Dear colleague,

Your reactive chamber sputters a niobium target in argon and oxygen for optical coatings. You ask for the highest deposition rate at which at least a fraction 0.95 of the niobium in the film is oxidised. The oxygen flow may respond to a pressure reading. Below is a model of the chamber, then an attempt that gives a wrong answer, then its repair.

## The shared model

Let $p$ be the oxygen pressure, $V$ the chamber volume, $S$ the pumping speed and $Q$ the oxygen inflow, with flows in pressure times volume per time at gas temperature $T$. If the surfaces follow the pressure quasi-steadily, their consumption is a function $G(p)$, and

$$V\frac{dp}{dt}=Q-Sp-G(p).$$

To find $G$, take a fixed flux $j$ of singly charged argon ions on a target of area $A_t$. An ion removes $Y_m$ niobium atoms from metal, or $Y_c$ from oxide together with their oxygen. All of this lands evenly on a collector of area $A_c$. The oxide is Nb₂O₅, so each niobium atom binds $b=5/4$ oxygen molecules. Molecules of mass $m$ arrive with flux $F=p/\sqrt{2\pi mk_BT}$ and react on bare metal with probability $\alpha$. Define

$$u=\frac{\alpha F}{b\,jY_m},\qquad r=\frac{Y_c}{Y_m},\qquad a=\frac{A_c}{A_t}.$$

The oxide fractions $\theta_t$ (target) and $\theta_c$ (collector, and hence film) obey

$$u(1-\theta_t)=r\theta_t,$$
$$(au+r\theta_t)(1-\theta_c)=(1-\theta_t)\theta_c.$$

Their solution is

$$\theta_t=\frac{u}{u+r},\qquad \theta_c=\frac{z}{1+z},\qquad z=\frac{u[a(u+r)+r]}{r}.$$

The niobium deposition rate, relative to that of a bare metal target, is

$$\rho=1-\theta_t+r\theta_t=\frac{r(1+u)}{u+r}.$$

Adding the oxygen taken up by both surfaces and using the two balances gives

$$G=k_BT\,b\,jY_mA_t\,g(u),\qquad g=u(1-\theta_t)+au(1-\theta_c)=\rho\,\theta_c.$$

The oxygen consumed is thus the oxygen built into the film.

The conditions are $T=$ 300 K, $m=$ 32 amu, $A_t=$ 100 cm², $A_c=$ 1000 cm², an ion current density of 10 mA/cm² and $S=$ 0.1 m³/s. I assume $Y_m=$ 0.5, $Y_c=$ 0.05 and $\alpha=$ 1. The numbers below therefore belong to this model.

## The attempt, which is wrong

At constant flow the steady states lie on the curve

$$Q(p)=Sp+G(p),\qquad \frac{dQ}{dp}=S+\frac{dG}{dp}.$$

The slope vanishes at two folds, $p_1=$ 0.00172 Pa and $p_2=$ 0.0126 Pa, and is negative between them.

*"A negative slope means that more pressure goes with less inflow. This is unphysical, so the chamber has no steady states between $p_1$ and $p_2$."*

At $p_1$ the film's oxide fraction is 0.731, which is too low. Since $\theta_c$ rises with $p$, the required film would then have to be made at $p_2$ or above. For $r<1$,

$$\frac{d\rho}{du}=-\frac{r(1-r)}{(u+r)^2}<0,$$

so the rate falls with pressure, and the best rate would be the limit at $p_2$: 6.02 × 10¹⁴ niobium atoms per cm² and second. **This answer is wrong.**

## The symptom

Set $\theta_c$ equal to the required fraction $\theta^*=$ 0.95. With $w=\theta^*/(1-\theta^*)$, the equation $z=w$ has the positive root

$$u^*=\frac{-r(a+1)+\sqrt{r^2(a+1)^2+4arw}}{2a}.$$

It corresponds to $p^*=$ 0.00558 Pa, between the folds. The attempt says that this state does not exist.

Now enlarge the pump until the slope is positive at every pressure. The attempt then accepts $p^*$, with the same coverages and the same rate. Yet $S$ appears in neither surface balance. A larger pump changes the inflow needed, $Q^*=Sp^*+G(p^*)$, and leaves the surfaces at $p^*$ as they were. Their steady state cannot come into being through the pump.

## The faulty line

The fault is the step from "negative slope" to "no steady states". A steady state requires $dp/dt=0$, and the inflow $Q^*$ achieves this at $p^*$ with positive pressure and both coverages between 0 and 1. At constant inflow, the sign of the slope decides what happens to a small deviation from that state.

## The mended derivation

Put $p=p^*+\delta$ and hold $Q=Q^*$. To first order in $\delta$,

$$V\frac{d\delta}{dt}=-\left[S+G'(p^*)\right]\delta.$$

The state is stable at constant flow if $S+G'(p^*)>0$ and unstable if $S+G'(p^*)<0$. Define the critical speed

$$S_c=\max_p\left[-G'(p)\right].$$

If $S>S_c$, then $Q(p)$ rises everywhere. Each flow has one steady state, and there is no hysteresis at any flow. If $S<S_c$, a stretch of $Q(p)$ falls. As $Q(p)$ starts at zero and finally grows without bound, some flows then have several steady states, and slow ramps up and down jump at different folds.

In the model $S_c=$ 0.522 m³/s, which exceeds your $S$. The numerator of $dQ/dp$ is a polynomial in $u$ whose coefficients change sign twice. By Descartes' rule it has two positive roots or none, so the two folds found above are all there are.

At the constant flow $Q^*$, which is 1.19 × 10¹⁸ oxygen molecules per second, the chamber therefore has three steady states. A small downward deviation from $p^*$ runs to 6.79 × 10⁻⁴ Pa, and a small upward one to 0.0255 Pa.

At which pressures does the constant inflow $Q^*$ balance pumping and surface consumption? The plot shows the steady-state curve $Q(p)$ on a logarithmic pressure axis, with $S=$ 0.1 m³/s, an ion current density of 10 mA/cm² and the other conditions of the model held fixed. The level $Q^*$ meets the curve three times, and the crossing at $p^*$ lies on the falling stretch, between two crossings on rising stretches.

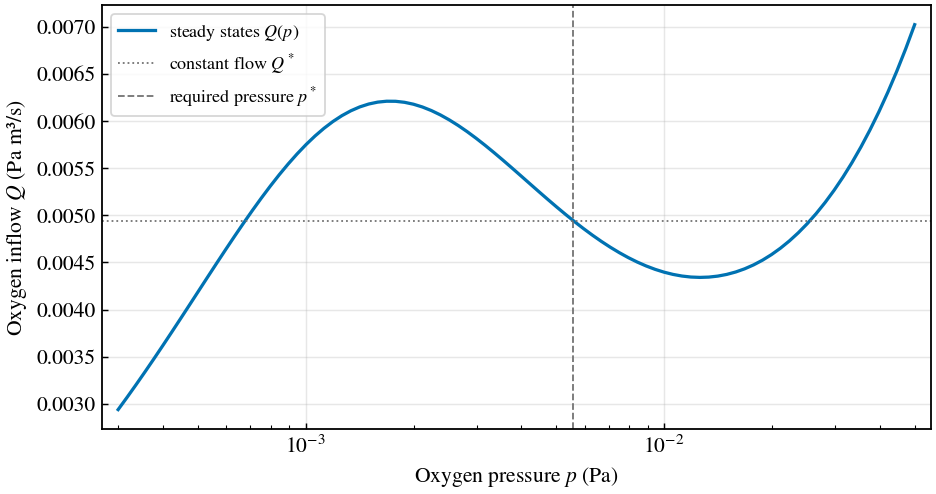

Now let the inflow respond to the pressure without delay:

$$Q=Q^*-K(p-p^*).$$

The correction vanishes at $p^*$, so the steady state is unchanged. The deviation now obeys

$$V\frac{d\delta}{dt}=-\left[S+K+G'(p^*)\right]\delta,$$

and the state is stable when

$$K>-\left[S+G'(p^*)\right].$$

Here the threshold is 0.236 m³/s. For small deviations the feedback acts like additional pumping speed, while the pump itself stays as it is.

## The size of the error

Since $\theta_c$ rises and $\rho$ falls with pressure, the highest rate that meets the film requirement is the one at $p^*$.

| | Wrong attempt | Mended answer |
|---|---:|---:|
| Oxygen pressure (Pa) | 0.0126 | 0.00558 |
| Oxidised fraction of the film | 0.988 | 0.95 |
| Rate (Nb atoms per cm² and s) | 6.02 × 10¹⁴ | 8.92 × 10¹⁴ |

The wrong answer is too low by 32.5 %. Held by feedback, the state that the attempt deleted deposits niobium 1.48 times as fast as the limit at the upper fold, with the same pump and the same ion current.